# Exciton dispersion from long-range exchange in a sheet and in a wire

**1. At "the exchange term of the kernel".** Take the Bethe–Salpeter equation at zero temperature, in the Tamm–Dancoff approximation, with a static kernel and an instantaneous Coulomb interaction. It is then a Hermitian eigenvalue problem at each centre-of-mass wave vector $\mathbf Q$, of length $Q$ and direction $\hat{\mathbf Q}=(\cos\theta,\sin\theta)$. Let $|n,\mathbf Q\rangle$ be excitons of the band and direct terms. Their transition densities are $\rho_n(\mathbf r)=\langle0|\hat\rho(\mathbf r)|n,\mathbf Q\rangle$, with $\hat\rho$ the electron number density and $|0\rangle$ the ground state. The exchange term is

$$K_{mn}=\iint d^3r\,d^3r'\,\rho_m^*(\mathbf r)\frac{C}{|\mathbf r-\mathbf r'|}\rho_n(\mathbf r'),\qquad C=\frac{q_e^2}{4\pi\varepsilon_0\kappa},\tag{1}$$

where $q_e$ is the elementary charge. All polarisation outside the retained states, the encapsulation included, is represented by a uniform medium of assumed dielectric constant $\kappa$. The retained transitions are excluded from $\kappa$, because diagonalising $K$ already sums their repeated interaction.

In a crystal $\rho_n$ contains the wave vectors $\mathbf Q+\mathbf G$, with $\mathbf G$ a reciprocal lattice vector. For $\mathbf G\ne0$ the Coulomb factor is smooth at $\mathbf Q=0$, and we represent these terms by a constant in the exciton energy. From here on $K$ means the long-range part, $\mathbf G=0$.

**2. At "linear in the momentum, and zero at the origin".** Consider a sheet of area $A$ and zero thickness in the plane $z=0$. To first order in $\mathbf Q$, the long-wave part of the transition density is

$$\rho_n=\frac{\mathbf Q\cdot\mathbf D_n}{\sqrt A}\,e^{i\mathbf Q\cdot\mathbf r}\,\delta(z).\tag{2}$$

A term of order zero would be a net transition charge, which the orthogonality of $|0\rangle$ and $|n,0\rangle$ forbids. Equation (2) is minus the divergence of the polarisation wave $i\mathbf D_ne^{i\mathbf Q\cdot\mathbf r}\delta(z)/\sqrt A$. Up to a phase, the dimensionless vector $\mathbf D_n$ is therefore the in-plane transition dipole per unit charge and per square root of area.

A density wave of unit amplitude in the sheet produces a potential energy of amplitude

$$\int\frac{dq_z}{2\pi}\,\frac{4\pi C\,e^{iq_zz}}{Q^2+q_z^2}=\frac{2\pi C}{Q}\,e^{-Q|z|}.\tag{3}$$

Setting $z=0$ and inserting (2) in (1) gives the general statement,

$$K_{mn}=2\pi C\,Q\,(\hat{\mathbf Q}\cdot\mathbf D_m)^*(\hat{\mathbf Q}\cdot\mathbf D_n).\tag{4}$$

The two densities supply $Q^2$ and the interaction $1/Q$, so $K$ vanishes as $Q\to0$. In Hartree atomic units with $\kappa=1$, a diagonal element is $2\pi|\mathbf D\cdot\hat{\mathbf Q}|^2Q$.

The matrix (4) is the outer product of one vector with its conjugate. Among $N$ degenerate excitons, one combination is shifted by

$$2\pi C\,Q\sum_n|\hat{\mathbf Q}\cdot\mathbf D_n|^2,\tag{5}$$

and the other $N-1$ are unshifted. The smallest model with both a shifted and an unshifted branch thus has two states.

**3. At "two valley excitons".** Give each valley $\tau=\pm1$ one conduction band and one valence band of the same spin, so that no spin factor of 2 enters (1). With $\mathbf k$ measured from the valley centre and Pauli matrices $\sigma_i$ acting on two orbitals, take

$$h_\tau(\mathbf k)=at\,(\tau k_x\sigma_x+k_y\sigma_y)+\tfrac12\Delta\,\sigma_z .$$

Here $a$ is the lattice constant, $t$ an assumed hopping energy and $\Delta$ an assumed gap. The valleys are time-reversal partners, since $h_-(-\mathbf k)=h_+(\mathbf k)^*$. Define the length $d=at/\Delta$. The model keeps the band energies to second order in $kd$, namely $\pm(\Delta/2+\Delta d^2k^2)$, and the eigenvectors to first order:

$$u_c=\begin{pmatrix}1\\ d(\tau k_x+ik_y)\end{pmatrix},\qquad u_v=\begin{pmatrix}-d(\tau k_x-ik_y)\\ 1\end{pmatrix}.$$

In their overlap the relative momentum cancels:

$$u_v^\dagger(\mathbf k-\mathbf Q/2)\,u_c(\mathbf k+\mathbf Q/2)=d(\tau Q_x+iQ_y)=\tau\,d\,Q\,e^{i\tau\theta}.$$

Retain one exciton per valley, and take the direct attraction to be diagonal in the valley index and a function of the electron–hole separation. The normalised envelope is assumed to be $\psi(r)=\sqrt{2/\pi}\,e^{-r/b}/b$, with an assumed radius $b$ and Fourier transform $\tilde\psi(\mathbf k)$. With $\hat c^\dagger$ creating a conduction electron and $\hat v$ removing a valence electron,

$$|\tau,\mathbf Q\rangle=\frac{\tau}{\sqrt A}\sum_{\mathbf k}\tilde\psi(\mathbf k)\,\hat c^\dagger_{\tau,\mathbf k+\mathbf Q/2}\,\hat v_{\tau,\mathbf k-\mathbf Q/2}|0\rangle .$$

The prefactor $\tau$ is a phase convention. The pair energy is $\Delta+2\Delta d^2(k^2+Q^2/4)$, so both states have the energy $E_0+BQ^2$ before long-range exchange. The constant $E_0$ includes the binding, and $B=\Delta d^2/2=\hbar^2/2M$ defines the exciton mass $M$.

Each pair contributes its overlap times $e^{i\mathbf Q\cdot\mathbf r}/A$ to the transition density. Since $A^{-1}\sum_{\mathbf k}\tilde\psi(\mathbf k)=\psi(0)$, the sum has the form (2) with circular dipoles of opposite handedness:

$$\mathbf D_\tau=D_0\,(1,\,i\tau),\qquad D_0=\psi(0)\,d=\sqrt{\frac2\pi}\,\frac db .\tag{6}$$

**4. At "longitudinal and transverse branches".** Equation (6) gives $\hat{\mathbf Q}\cdot\mathbf D_\tau=D_0e^{i\tau\theta}$. In the basis ordered as $(+,-)$, the whole Bethe–Salpeter Hamiltonian of the model is

$$H=E_0+BQ^2+\lambda Q\begin{pmatrix}1&e^{-2i\theta}\\ e^{2i\theta}&1\end{pmatrix},\qquad \lambda=2\pi CD_0^2=\frac{4Cd^2}{b^2}.\tag{7}$$

The matrix has trace 2 and determinant 0, so its eigenvalues are 2 and 0. The two branches are

$$E_L=E_0+2\lambda Q+BQ^2,\qquad |L\rangle=\frac1{\sqrt2}\begin{pmatrix}e^{-i\theta}\\ e^{i\theta}\end{pmatrix},$$

$$E_T=E_0+BQ^2,\qquad |T\rangle=\frac1{\sqrt2}\begin{pmatrix}e^{-i\theta}\\ -e^{i\theta}\end{pmatrix}.\tag{8}$$

Adding the valley dipoles with these coefficients gives

$$\mathbf D_L=\sqrt2\,D_0(\cos\theta,\sin\theta),\qquad \mathbf D_T=i\sqrt2\,D_0(-\sin\theta,\cos\theta).$$

The two dipoles have equal length. The transverse polarisation wave has no divergence, hence no charge and no Coulomb energy. The longitudinal one takes the entire shift (5), which is $2\pi CQ\cdot2D_0^2=2\lambda Q$, in agreement with (8).

On a line through the origin, $E_L$ contains $2\lambda|Q_x|$. Its slope jumps from $-2\lambda$ to $2\lambda$, so it has no Taylor expansion there. The transverse branch is parabolic because the intravalley and intervalley elements of (7) have equal magnitude. Dropping the intravalley elements would give two linear branches, of slopes $\pm\lambda$.

**5. At "winding number two".** Let $s_x,s_y,s_z$ be Pauli matrices acting on the valley index. The exchange term in (7) is

$$K=\lambda Q\,(1+s_x\cos2\theta+s_y\sin2\theta).$$

The pseudospin of the longitudinal state is $\langle\mathbf s\rangle=(\cos2\theta,\sin2\theta,0)$, and that of the transverse state is opposite. When $\mathbf Q$ circles the origin once, each turns through $4\pi$, so the winding number is 2. It is the difference between the exponents $+1$ and $-1$ in the dipole phases $e^{i\tau\theta}$. A constant change of the basis phases adds a constant to the pseudospin angle and leaves the winding unchanged.

Neither pseudospin has a limit as $\mathbf Q\to0$. The transverse branch thus has an analytic energy and a non-analytic eigenstate.

**6. At "degenerate".** To separate the effect of degeneracy from that of dimension, add $\delta\,s_z$ to (7), with an assumed valley splitting $2\delta>0$. The eigenvalues become

$$E_\pm=E_0+BQ^2+\lambda Q\pm\sqrt{\delta^2+\lambda^2Q^2}.\tag{9}$$

For $\lambda Q\ll\delta$ the root is $\delta+\lambda^2Q^2/2\delta$ to second order. Both branches then start with slope $\lambda$, which is the diagonal element of (4) divided by $Q$. For $\lambda Q\gg\delta$ they approach (8). A single exciton with an in-plane dipole already has a cusp; degeneracy collects the two slopes into one branch.

**7. At "long-range".** The same matrix follows from the dipole–dipole interaction in real space. For a separation $r>0$ along $\hat{\mathbf r}=(\cos\varphi,\sin\varphi)$,

$$V_{\tau\tau'}=C\,\frac{\mathbf D_\tau^*\cdot\mathbf D_{\tau'}-3(\mathbf D_\tau^*\cdot\hat{\mathbf r})(\mathbf D_{\tau'}\cdot\hat{\mathbf r})}{r^3},\qquad V=-\frac{\lambda}{2\pi r^3}\begin{pmatrix}1&3e^{-2i\varphi}\\ 3e^{2i\varphi}&1\end{pmatrix}.$$

Form $K(\mathbf Q)-K(0)=\int d^2r\,V\,(e^{-i\mathbf Q\cdot\mathbf r}-1)$, doing the angular integral first. With Bessel functions $J_n$ and $x=Qr$,

$$K_{++}=\lambda Q\int_0^\infty\frac{1-J_0(x)}{x^2}\,dx,\qquad K_{+-}=3\lambda Q\,e^{-2i\theta}\int_0^\infty\frac{J_2(x)}{x^2}\,dx .$$

The integrals are 1 and $1/3$, which reproduces (7). If the interaction is cut off at a distance $r_c$, the upper limits become $Qr_c$. The first integrand tends to $1/4$ at small $x$, so $K_{++}\to\lambda r_cQ^2/4$ for $Qr_c\ll1$. A finite cutoff removes the cusp, which therefore comes from the $1/r^3$ tail.

**8. At "two-dimensional".** Replace $\delta(z)$ in (2) by a uniform profile of thickness $w$, in the same medium. Averaging the factor $e^{-Q|z-z'|}$ from (3) over both coordinates multiplies every element of $K$ by

$$F(\eta)=\frac{2(\eta-1+e^{-\eta})}{\eta^2}=1-\frac\eta3+O(\eta^2),\qquad \eta=Qw .$$

The eigenvectors, the winding and $E_T$ are unchanged, and the splitting becomes

$$E_L-E_T=2\lambda Q\,F(Qw).\tag{10}$$

The initial slope is still $2\lambda$. For $Qw\gg1$, $F\to2/\eta$ and the splitting tends to $4\pi C\,(2D_0^2/w)$. This is the three-dimensional result: the Coulomb factor $4\pi C/Q^2$ cancels the $Q^2$ of the densities, and $2D_0^2/w$ is the squared dipole per volume.

**9. At "the size of the splitting".** Take a model of a WSe₂ monolayer encapsulated in hBN. The compiled lattice constants of bulk 2H-WSe₂ at 300 K are $a$ = 3.282 Å and $c$ = 12.96 Å (listed by arXiv:1605.07067). We assume that the layer keeps this $a$ and has the thickness $w=c/2$ = 0.648 nm. The other parameters are assumed round values: $t$ = 1.2 eV, $\Delta$ = 2 eV, $b$ = 1.5 nm and $\kappa$ = 5. The results belong to this model.

These inputs give $d$ = 0.197 nm, $C$ = 288 meV nm and $B$ = 38.8 meV nm², so that $M$ is 0.983 electron masses. The longitudinal slope is $2\lambda$ = 39.7 meV nm, a limiting group velocity $2\lambda/\hbar$ of 6.03 × 10⁴ m/s.

| $Q$ (nm⁻¹) | $E_T-E_0=BQ^2$ (meV) | Sheet splitting $2\lambda Q$ (meV) | Slab splitting (10) (meV) |
|---|---|---|---|
| 0.05 | 0.0969 | 1.99 | 1.96 |
| 0.1 | 0.388 | 3.97 | 3.89 |
| 0.2 | 1.55 | 7.94 | 7.61 |
| 0.5 | 9.69 | 19.9 | 17.9 |

In the last row the expansion parameter $Qd$ is 0.098, and the thickness lowers the splitting by 10 percent. Exchange exceeds the kinetic term in every row. For the sheet the two are equal at $Q_*=2\lambda/B=16C/(\Delta b^2)$ = 1.02 nm⁻¹, which at fixed radius $b$ is independent of the hopping energy. With an assumed $\delta$ = 1 meV, the crossover in (9) lies at $\delta/\lambda$ = 0.0504 nm⁻¹.

Compared with the transverse branch, which leaves $E_0$ with zero slope, the longitudinal branch rises linearly, with slope $2\lambda$ = 39.7 meV nm. The figure shows both for $\delta=0$ and the parameters above, in the sheet, from (8), and in a slab of thickness $w$ = 0.648 nm, from (10). The thickness lowers $E_L$ at larger $Q$, but changes neither its initial slope nor $E_T$.

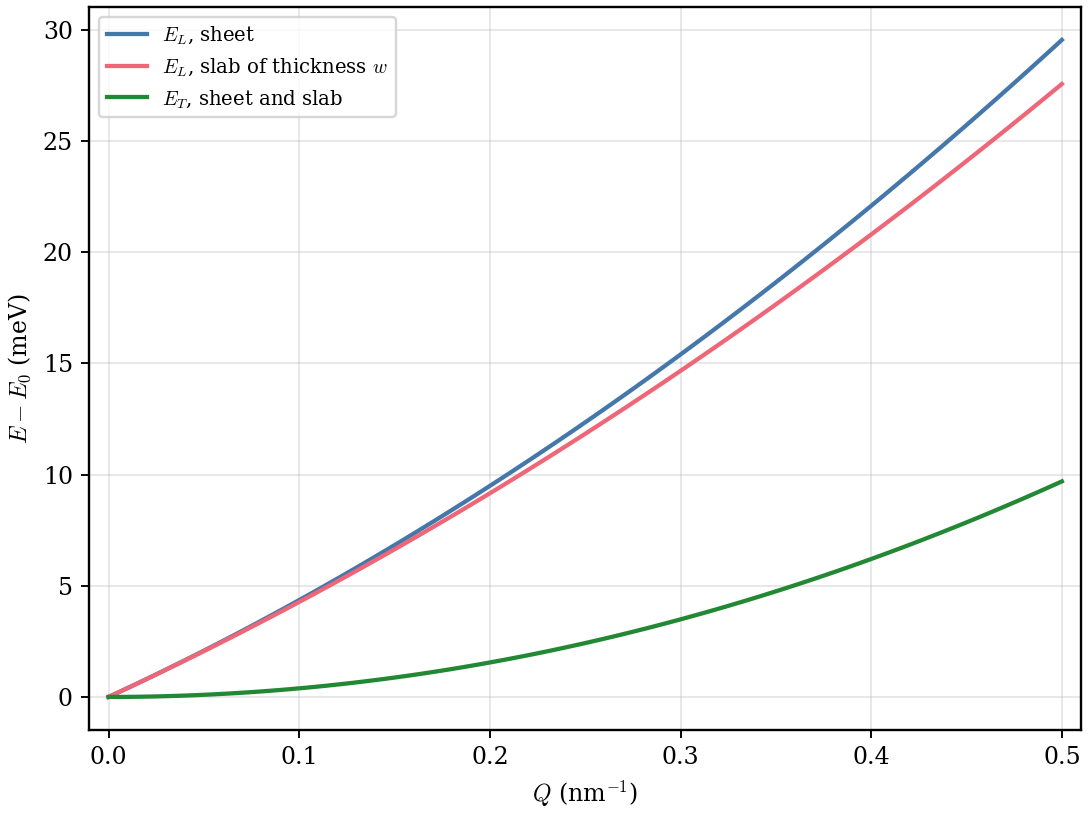

**10. At "a logarithm in one dimension".** In a wire of length $\ell$ along $x$, one exciton with its dipole along the axis suffices. For $Q>0$ take

$$\rho=\frac{QD_1}{\sqrt\ell}\,e^{iQx}\,\frac{e^{-r_\perp^2/R^2}}{\pi R^2},$$

with an assumed radius $R$. Keeping the overlap of magnitude $dQ$ and assuming the envelope $e^{-|x|/b}/\sqrt b$ gives $D_1^2=d^2/b$. The transverse profile has the Fourier transform $e^{-q^2R^2/4}$, so (1) becomes

$$K=D_1^2Q^2\int\frac{d^2q}{(2\pi)^2}\,\frac{4\pi C\,e^{-q^2R^2/2}}{q^2+Q^2}=CD_1^2Q^2\,e^{\xi}E_1(\xi),\qquad \xi=\frac{Q^2R^2}{2}.\tag{11}$$

Here $E_1(\xi)=\int_\xi^\infty e^{-y}\,dy/y$, and the substitution is $y=(q^2+Q^2)R^2/2$. For small $\xi$, $e^\xi E_1(\xi)=-\ln\xi-\gamma_E+O(\xi\ln\xi)$, with $\gamma_E$ Euler's constant. Hence, for $QR\ll1$,

$$K\simeq2CD_1^2\,Q^2\left[\ln\frac{\sqrt2}{QR}-\frac{\gamma_E}{2}\right].\tag{12}$$

The radius sets the scale inside the logarithm and does not enter its coefficient. With the parameters of comment 9 and an assumed $R$ = 1 nm, that coefficient is $2CD_1^2$ = 14.9 meV nm².

| $Q$ (nm⁻¹) | $K/Q^2$ from (11) (meV nm²) | $K/Q^2$ from (12) (meV nm²) |
|---|---|---|
| 0.05 | 45.5 | 45.5 |
| 0.1 | 35.4 | 35.1 |
| 0.2 | 25.5 | 24.8 |
| 0.5 | 13.7 | 11.2 |

A parabolic term would give a constant column. Instead, (12) adds 34.3 meV nm² for each decade by which $Q$ falls. The slope of (12) vanishes at the origin, but its curvature

$$\frac{d^2K}{dQ^2}\simeq4CD_1^2\left[\ln\frac{\sqrt2}{QR}-\frac{\gamma_E}{2}-\frac32\right]$$

diverges, so no parabola fits the bottom of the band.

For a dipole along the extended directions, the exchange term at small $Q$ is in each dimension $|\mathbf Q\cdot\mathbf D|^2$ times the Coulomb factor, whose leading behaviour is $4\pi C/Q^2$ in the bulk, $2\pi C/Q$ in the sheet and $2C\ln(1/QR)$ in the wire. At $\mathbf Q=0$ the bulk term has a direction-dependent limit, the sheet term is continuous with a discontinuous slope, and the wire term has a continuous slope with a divergent curvature.